# Die strength and the direction of grinding marks

## Premises and conventions

A die is bent so that its ground face carries a uniaxial tensile stress $\sigma>0$. A grinding mark on this face has a crack beneath it. The strength is the value of $\sigma$ at which a crack first meets a stated growth criterion. The premises are as follows.

1. The solid is homogeneous, isotropic and linearly elastic, with shear modulus $\mu$ and Poisson ratio $\nu$, where $0\le\nu<1/2$.
2. The crack is planar, perpendicular to the ground face, of uniform depth $a$, and unbounded along the mark. All fields of the crack are then independent of position along the mark.
3. The die thickness and the distance to other cracks are taken to infinity relative to $a$. The crack therefore lies at the edge of a half-space, and the bending stress is uniform over its depth.
4. There is no residual stress, and the crack faces are free of traction.

The axes are $x$ into the solid, $y$ along the crack normal and $z$ along the mark. The solid fills $x\ge 0$, the crack is $y=0$, $0<x<a$, and its front is the line $x=a$, parallel to $z$.

The angle $\theta$ lies between the stress direction and the crack normal, with $0\le\theta<\pi/2$. At $\theta=0$ the marks run perpendicular to the stress, and turning the marks by an angle in the plane of the face gives $\theta$ that value.

## Step 1: stresses on the crack plane

The unit vector along the stress is $\mathbf e=(0,\cos\theta,\sin\theta)$, and the stress tensor without the crack is $\sigma\,\mathbf e\,\mathbf e^{T}$. Its nonzero components are

$$\sigma_{yy}=\sigma\cos^2\theta,\qquad \sigma_{yz}=\sigma\sin\theta\cos\theta,\qquad \sigma_{zz}=\sigma\sin^2\theta .$$

The component $\sigma_{zz}$ exerts no traction on the crack plane or on the free face, so it does not load the crack. The component $\sigma_{yy}$ opens the crack, which is mode I. The shear $\sigma_{yz}$ acts along $z$, parallel to the crack front, which is mode III. The in-plane shear $\sigma_{xy}$, which would produce mode II, is zero.

The two-dimensional problem is thus posed in the cross-section $(x,y)$, and it splits into plane strain for the opening and antiplane shear for the sliding along the mark.

## Step 2: stress intensity factors

**Opening.** The plane-strain problem is linear in $\sigma_{yy}$ and contains the single length $a$. Hence

$$K_I=Y\sigma\cos^2\theta\,\sqrt{\pi a},$$

with a dimensionless shape factor $Y$ that does not depend on $\theta$ or $a$. The derivation uses $Y\ge 1$ as a premise.

**Sliding along the mark.** Write $\tau=\sigma\sin\theta\cos\theta$ and $\zeta=x+iy$. The displacement along $z$ is

$$u_z=\frac{\tau}{\mu}\,\mathrm{Im}\,F(\zeta),\qquad F(\zeta)=\sqrt{\zeta^2-a^2},$$

where the branch cut joins $-a$ and $a$, and $F$ approaches $\zeta$ at infinity. The imaginary part of an analytic function is harmonic, so antiplane equilibrium holds. The stresses follow from

$$\sigma_{yz}+i\sigma_{xz}=\tau F'(\zeta)=\frac{\tau\zeta}{\sqrt{\zeta^2-a^2}} .$$

Each boundary condition is met:

- Far away $F'\to 1$, so $\sigma_{yz}\to\tau$ and $\sigma_{xz}\to 0$.
- On the crack faces $F'$ is imaginary, so $\sigma_{yz}=0$.
- On the free face $\zeta=iy$, and $F'=|y|/\sqrt{y^2+a^2}$ is real, so $\sigma_{xz}=0$.

At a distance $r$ ahead of the front, $x=a+r$ and

$$\sigma_{yz}=\frac{\tau(a+r)}{\sqrt{r(2a+r)}}\;\to\;\frac{\tau\sqrt{\pi a}}{\sqrt{2\pi r}}\qquad (r\to 0).$$

The coefficient of $1/\sqrt{2\pi r}$ is the stress intensity factor:

$$K_{III}=\sigma\sin\theta\cos\theta\,\sqrt{\pi a}.$$

The free face introduces no further factor here, because the field above satisfies its boundary condition.

## Step 3: displacement jumps behind the front

For sliding, $F=\pm i\sqrt{a^2-x^2}$ on the two faces. The jump is

$$\Delta u_z=\frac{2\tau}{\mu}\sqrt{a^2-x^2}.$$

At a small distance $r$ behind the front, $a^2-x^2\to 2ar$, which gives

$$\Delta u_z=\frac{2K_{III}}{\mu}\sqrt{\frac{2r}{\pi}} .$$

For opening, the local field is written with the Westergaard representation. Let $\bar Z$ be analytic, with derivatives $Z=\bar Z'$ and $Z'$; the bar denotes an integral, not a complex conjugate. In plane strain,

$$2\mu u_x=(1-2\nu)\,\mathrm{Re}\,\bar Z-y\,\mathrm{Im}\,Z,$$
$$2\mu u_y=2(1-\nu)\,\mathrm{Im}\,\bar Z-y\,\mathrm{Re}\,Z,$$
$$\sigma_{yy}=\mathrm{Re}\,Z+y\,\mathrm{Im}\,Z',\qquad \sigma_{xy}=-y\,\mathrm{Re}\,Z' .$$

With the local coordinate $\zeta_1=\zeta-a$, the leading singular term is

$$Z=\frac{K_I}{\sqrt{2\pi\zeta_1}},\qquad \bar Z=2K_I\sqrt{\frac{\zeta_1}{2\pi}} .$$

Ahead of the front this gives $\sigma_{yy}=K_I/\sqrt{2\pi r}$. On the faces $Z$ is imaginary and $y=0$, so both tractions vanish. On the upper face $\mathrm{Im}\,\bar Z=2K_I\sqrt{r/(2\pi)}$, and the lower face has the opposite sign. The opening is therefore

$$\Delta u_y=\frac{4(1-\nu)K_I}{\mu}\sqrt{\frac{r}{2\pi}}
=\frac{2(1-\nu)K_I}{\mu}\sqrt{\frac{2r}{\pi}} .$$

It has the form of the sliding jump, multiplied by $1-\nu$.

## Step 4: coplanar energy release rate

Let the whole front advance by $\delta$ in the plane of the crack. Irwin's closure integral equates the released energy per new crack area to the work needed to close the new segment:

$$G=\lim_{\delta\to0}\frac{1}{2\delta}\int_0^\delta\left[\sigma_{yy}(r)\,\Delta u_y(\delta-r)+\sigma_{yz}(r)\,\Delta u_z(\delta-r)\right]dr .$$

There is no cross term, since opening produces no $\sigma_{yz}$ or $u_z$, and antiplane sliding produces no $\sigma_{yy}$ or $u_y$.

Both terms contain the same integral. The substitution $r=\delta q^2$ gives

$$\int_0^\delta\sqrt{\frac{\delta-r}{r}}\,dr=2\delta\int_0^1\sqrt{1-q^2}\,dq=\frac{\pi\delta}{2}.$$

For the sliding term,

$$\frac{1}{2\delta}\,\frac{K_{III}}{\sqrt{2\pi}}\,\frac{2K_{III}}{\mu}\sqrt{\frac{2}{\pi}}\,\frac{\pi\delta}{2}=\frac{K_{III}^2}{2\mu}.$$

The opening term carries the additional factor $1-\nu$. Thus

$$G=\frac{(1-\nu)K_I^2+K_{III}^2}{2\mu}.$$

The sliding term also follows from a separate energy balance. At fixed remote load, the energy released by forming the crack, per unit length of mark, is half the product of the removed traction and the jump:

$$U_{III}(a)=\frac12\int_0^a\tau\,\Delta u_z\,dx=\frac{\tau^2}{\mu}\int_0^a\sqrt{a^2-x^2}\,dx=\frac{\pi a^2\tau^2}{4\mu}.$$

Its derivative is $dU_{III}/da=\pi a\tau^2/(2\mu)=K_{III}^2/(2\mu)$, in agreement with the closure integral.

Insertion of the stress intensity factors yields

$$G(\theta)=\frac{\pi a\sigma^2}{2\mu}\cos^2\theta\left[(1-\nu)Y^2\cos^2\theta+\sin^2\theta\right].$$

## Step 5: strength under the two criteria

**Coplanar energy criterion.** The crack grows in its own plane when $G=\Gamma$, where the fracture energy $\Gamma$ is assumed independent of the mode mixture and of $\theta$. Define

$$\kappa=\frac{1}{(1-\nu)Y^2}.$$

At $\theta=0$ the criterion gives

$$\sigma_0=\sqrt{\frac{2\mu\Gamma}{\pi a(1-\nu)Y^2}}=\sqrt{\frac{2\mu\Gamma\kappa}{\pi a}} .$$

At a general angle, division of the two conditions $G(\theta)=\Gamma$ and $G(0)=\Gamma$ gives

$$\boxed{\;\sigma_E(\theta)=\frac{\sigma_0}{\cos\theta\,\sqrt{\cos^2\theta+\kappa\sin^2\theta}}\;}$$

For $\kappa=1$ the square root equals one and the law becomes $\sigma_0/\cos\theta$. For $\kappa>1$ and $\theta>0$ the strength lies below $\sigma_0/\cos\theta$; for $\kappa<1$ it lies above.

**Opening-mode criterion.** The crack grows when $K_I=K_c$, whatever the value of $K_{III}$. The two criteria are matched at $\theta=0$ by $K_c^2=2\mu\Gamma/(1-\nu)$. Since $K_I$ is proportional to $\sigma\cos^2\theta$,

$$\boxed{\;\sigma_O(\theta)=\frac{\sigma_0}{\cos^2\theta}\;}$$

The ratio of the two predictions is

$$\frac{\sigma_O}{\sigma_E}=\sqrt{1+\kappa\tan^2\theta}.$$

It exceeds one for every $\theta>0$ in the stated range. The term $\kappa\tan^2\theta$ is the ratio of the sliding part of $G$ to its opening part, so the difference between the criteria comes from the energy released by sliding.

For small $\theta$ in radians, expansion to second order gives

$$\frac{\sigma_E}{\sigma_0}=1+\left(1-\frac{\kappa}{2}\right)\theta^2+\dots,\qquad
\frac{\sigma_O}{\sigma_0}=1+\theta^2+\dots$$

With $\varepsilon=\pi/2-\theta\to0$, the leading forms are $\sigma_E\to\sigma_0/(\sqrt\kappa\,\varepsilon)$ and $\sigma_O\to\sigma_0/\varepsilon^2$. Both diverge, because the stress then exerts no traction on the crack.

## Step 6: takeover by another flaw family

Suppose that a second flaw family, which does not interact with the grinding cracks, fails at a stress $\sigma_2>\sigma_0$ independent of $\theta$. The first family to meet its criterion sets the strength:

$$\sigma_f(\theta)=\min\left[\sigma_g(\theta),\sigma_2\right],$$

where $\sigma_g$ is $\sigma_E$ or $\sigma_O$ according to the chosen criterion.

To find the takeover angle for the energy criterion, set $c=\cos^2\theta$ and $\rho=\sigma_0/\sigma_2$. The condition $\sigma_E=\sigma_2$ becomes

$$h(c)=\kappa c+(1-\kappa)c^2=\rho^2 .$$

The premises $Y\ge1$ and $\nu<1/2$ give $0<\kappa<2$. The derivative $h'(c)=\kappa+2(1-\kappa)c$ is linear in $c$, and its end values $h'(0)=\kappa$ and $h'(1)=2-\kappa$ are positive. Hence $h$ rises strictly from $h(0)=0$ to $h(1)=1$. It follows that $\sigma_E$ rises strictly with $\theta$, and that one crossing exists for $0<\rho<1$.

At the crossing $h'(c)$ is positive, which selects the positive square root in the quadratic formula. Written without a denominator that vanishes at $\kappa=1$, the solution is

$$\cos^2\theta_E=\frac{2\rho^2}{\kappa+\sqrt{\kappa^2+4(1-\kappa)\rho^2}} .$$

For the opening-mode criterion the crossing is $\cos^2\theta_O=\rho$. Since $\sigma_O>\sigma_E$ for $\theta>0$, the opening-mode curve reaches $\sigma_2$ at the smaller angle.

## Numerical illustration: a model GaAs die with turned marks

The marks are turned by 20° from the direction perpendicular to the bending stress, so $\theta$ = 20°. The die is represented by an isotropic model with these assumed parameters:

- shear modulus $\mu$ = 40 GPa and Poisson ratio $\nu$ = 0.3;
- shape factor $Y$ = 1.12 and crack depth $a$ = 1000 nm;
- fracture energy $\Gamma$ = 2 J/m²;
- strength of the second flaw family $\sigma_2$ = 800 MPa.

The results belong to this model. Its elastic and geometric parameters give $\kappa$ = 1.14, and the strength for marks perpendicular to the stress is $\sigma_0$ = 241 MPa. At the stated angle the two criteria give the following values.

| Criterion | Strength of the grinding crack (MPa) | Ratio to $\sigma_0$ |
|---|---:|---:|
| Coplanar energy release | 254 | 1.056 |
| Opening mode | 273 | 1.132 |

The factor $1/\cos\theta$, which corresponds to $\kappa=1$, is 1.064. The energy-based ratio is smaller because $\kappa>1$ in this model. The sliding part of $G$ is 0.151 times the opening part.

Both predicted strengths lie below $\sigma_2$, so the grinding crack sets the strength at this angle. The second flaw family takes over at $\theta_E$ = 73.5° under the energy criterion and at $\theta_O$ = 56.7° under the opening-mode criterion. For the turned marks, the model therefore predicts a strength of 254 MPa by coplanar energy release and 273 MPa by the opening mode.

Step 6 is illustrated by the strength $\sigma_f$ of the model die as a function of $\theta$ under the two criteria, with $\sigma_0$ = 241 MPa, $\kappa$ = 1.14 and $\sigma_2$ = 800 MPa held fixed. Both curves start at $\sigma_0$ and separate as $\theta$ grows. The opening-mode curve is the steeper one and reaches the plateau at $\sigma_2$ at the smaller angle.

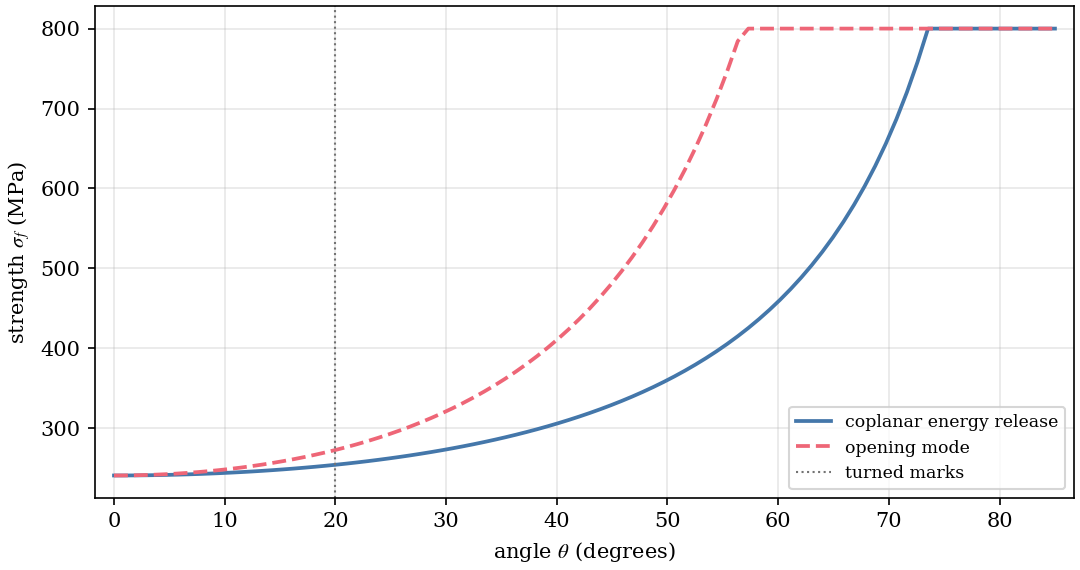

